Response of the interstitial supersaturation at a Frank loop

Question

A circular extrinsic Frank loop of radius R = 5 nm lies on a plane normal to the cube diagonal (1, 1, 1) of a model silicon crystal at 800 °C (T = 1073 K). Let C be the concentration of self-interstitials in equilibrium with the loop, and C* the concentration in equilibrium with a flat, traction-free surface. Derive the supersaturation S = C/C*. Then predict the sign and size of its response, first by reasoning and then by calculation, to each of these changes made singly:

(a) The radius is doubled, and then increased without bound.
(b) The temperature is raised by δT = 100 K.
(c) The stacking-fault energy is doubled.
(d) The shear modulus is lowered by 10 % at fixed Poisson ratio.
(e) The core cutoff is doubled.
(f) A biaxial tension σ = 200 MPa is applied parallel to the surface, which is normal to the cube axis (0, 0, 1).

Finally, decide in each case whether the loop grows or shrinks if its surroundings are held at the original supersaturation.

Premises and data

The loop is isolated and at rest in an isotropic, linearly elastic crystal. Its radius is much larger than the core cutoff ρ, and it holds enough atoms for their number N to be treated as continuous. The interstitials form an ideal dilute solution.

The assumed parameters are a cubic lattice constant a = 0.54 nm, a stacking-fault energy γ = 0.06 J/m², a cutoff ρ = 0.1 nm and an interstitial formation energy E_f = 3.5 eV, with C* ∝ exp(−E_f/kT) and k the Boltzmann constant. The elastic constants of Si are compiled values (Oses 2018): C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. All these parameters, and the prefactor of C*, are taken as independent of temperature. The numerical results are those of this model.

The diamond lattice has an atomic volume Ω = a³/8 = 0.0197 nm³. The Burgers vector is normal to the loop and has length b = a/√3 = 0.312 nm. For the shear modulus μ, bulk modulus B and Poisson ratio ν we take the Voigt averages:

μ = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa,
B = (C₁₁ + 2C₁₂)/3 = 97.8 GPa,
ν = (3B − 2μ)/[2(3B + μ)] = 0.218.

Solution

The reference state

The loop is an inserted disc of thickness b, so it holds N = πR²b/Ω = 1244 atoms. Its free energy F is the energy of the fault plus the elastic self-energy of a circular prismatic dislocation loop:

F = πR²γ + 2πRA[ln(4R/ρ) − 1], with A = μb²/[4π(1 − ν)].

The constant −1 fixes the convention for ρ, which absorbs the core energy. Write L = ln(4R/ρ). Then dF/dR = 2πRγ + 2πAL and dN/dR = 2πRb/Ω, so the free energy per added atom is

g = dF/dN = (Ω/b)(γ + AL/R).

Measured from an atom of the perfect crystal, the chemical potential of the dissolved interstitials is kT ln(C/C*). Equilibrium requires it to equal g, which gives

S = exp{(Ω/(bkT)) [γ + μb² ln(4R/ρ)/(4π(1 − ν)R)]}.

Split the exponent into a fault term x and an elastic term y:

ln S = x + y, with x = γΩ/(bkT) and y = ΩAL/(bkTR).

Here A = 4.20 eV/nm, L = 5.30, kT = 0.0925 eV and g = 0.305 eV. Hence x = 0.256 and y = 3.04, and the reference supersaturation is S₀ = 26.9. The elastic term is more than ten times the fault term. Below, δ ln S = ln(S/S₀) denotes the response to a change.

(a) Larger radius

Reasoning. The fault area per atom, Ω/b, is the same for every radius. The dislocation length added per atom falls as 1/R, while the logarithm rises: dy/dR = −(y/R)(1 − 1/L), which is negative for L > 1. So S falls, and on doubling R the exponent loses somewhat less than y/2.

Calculation. The elastic term becomes y(L + ln 2)/(2L), so

δ ln S = −(y/2)(1 − ln 2/L) = −1.32, and S = 7.19.

The elastic term drops to the size of the fault term at R = 92.1 nm. As R → ∞, L/R → 0 and x remains:

S → S∞ = exp[γΩ/(bkT)] = 1.29.

The limit exceeds 1 because each atom added to a loop of any size creates new fault area.

The split ln S = x + y shows how this limit is approached: the figure plots ln S and its two terms against R on logarithmic axes, at 800 °C with γ = 0.06 J/m² and ρ = 0.1 nm. For small loops, including the reference loop of radius 5 nm, ln S lies close to the elastic term y, which falls a little more slowly than 1/R. Beyond R = 92.1 nm the fault term is the larger, and ln S levels off toward x = 0.256 from above.

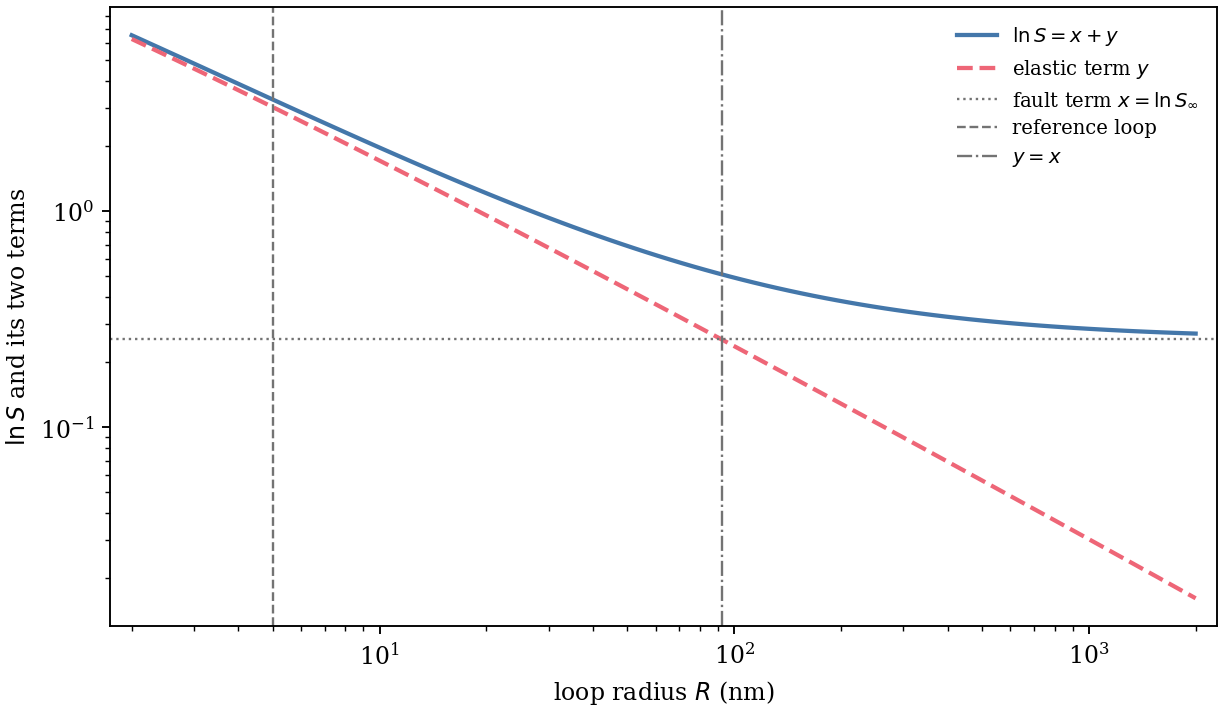

(b) Higher temperature

Reasoning. At fixed R the energy g is unchanged, so ln S = g/kT varies as 1/T. The supersaturation falls, and its logarithm loses a fraction a little smaller than δT/T. The concentration C = SC* varies as exp[−(E_f − g)/kT]. Since E_f > g, it rises.

Calculation. With T′ = T + δT,

δ ln S = −(x + y) δT/T′ = −0.281, and S = 20.3.

The concentration C is multiplied by exp[(E_f − g)(1/T − 1/T′)/k] = 19.0, and C* by the larger factor 25.2. The hotter loop is thus in equilibrium with more interstitials but with a lower supersaturation.

(c) Doubled fault energy

Reasoning. Each added atom costs more, so S rises. The change acts on the small term x, so ln S grows by less than a tenth of its value.

Calculation. The term x doubles and y is unchanged:

δ ln S = x = 0.256, and S = 34.8.

The factor gained is S∞, and it is independent of the radius.

(d) Softer crystal

Reasoning. The elastic term is proportional to μ, so S falls. Because y is more than ten times x, removing a tenth of y moves ln S further than doubling the fault energy does.

Calculation. With δμ/μ = −10 %,

δ ln S = y δμ/μ = −0.304, and S = 19.9.

The limit S∞ contains no elastic constant and is unchanged.

(e) Doubled core cutoff

Reasoning. A larger cutoff lowers the energy per unit length of the dislocation, so S falls. The cutoff enters through the logarithm, and doubling it removes the fraction ln 2/L = 0.131 of y. This exceeds the fraction removed in (d), so the response is larger.

Calculation. L becomes L − ln 2, so

δ ln S = −y ln 2/L = −0.397, and S = 18.1.

Again S∞ is unchanged.

(f) Biaxial tension

Reasoning. Count tension as positive and work to first order in a uniform stress. Inserting the disc pushes its two faces apart by b, so a tensile stress σₙ normal to the loop does the work σₙbπR². This lowers the cost of the loop, and S falls. No such work is done when an atom is added at the traction-free surface. The stress shifts the formation energy of a dissolved interstitial equally in C and C*, so that shift cancels when both refer to the stressed crystal. The net effect is to replace γ by γ − σₙb.

The unit normal of the loop is (1, 1, 1)/√3, and the stress has the components σ along the cube axes (1, 0, 0) and (0, 1, 0), so σₙ = 2σ/3. Then σₙb = 0.0416 J/m² is less than γ, and ln S moves less than in (c).

Calculation.

δ ln S = −(2/3)σΩ/(kT) = −0.177, and S = 22.6.

The factor is independent of the radius, and an equal compression gives its reciprocal. The large-loop limit is brought down to 1 when σₙb = γ, that is at σ = 3γ/(2b) = 289 MPa.

Comparison

In order of decreasing |δ ln S|, the ratios S/S₀ are:

(a) radius doubled: 0.267
(e) cutoff doubled: 0.672
(d) shear modulus lowered: 0.738
(b) temperature raised: 0.755
(c) fault energy doubled: 1.29
(f) tension applied: 0.838

Growth or shrinkage

Let the surroundings be held at a supersaturation Sᵣ. Moving one interstitial from them into the loop changes the total free energy by g − kT ln Sᵣ = kT ln(S/Sᵣ). The loop therefore grows if S < Sᵣ and shrinks if S > Sᵣ. With Sᵣ = S₀ it grows in cases (a), (b), (d), (e) and (f), and shrinks in case (c).

Because S decreases with R, the reference equilibrium is unstable: it is a maximum of F − NkT ln Sᵣ, from which a slightly larger loop grows and a slightly smaller one shrinks. Because y is positive, S exceeds S∞ at every radius of the model. For 1 < Sᵣ ≤ S∞ all such loops shrink although the crystal is supersaturated.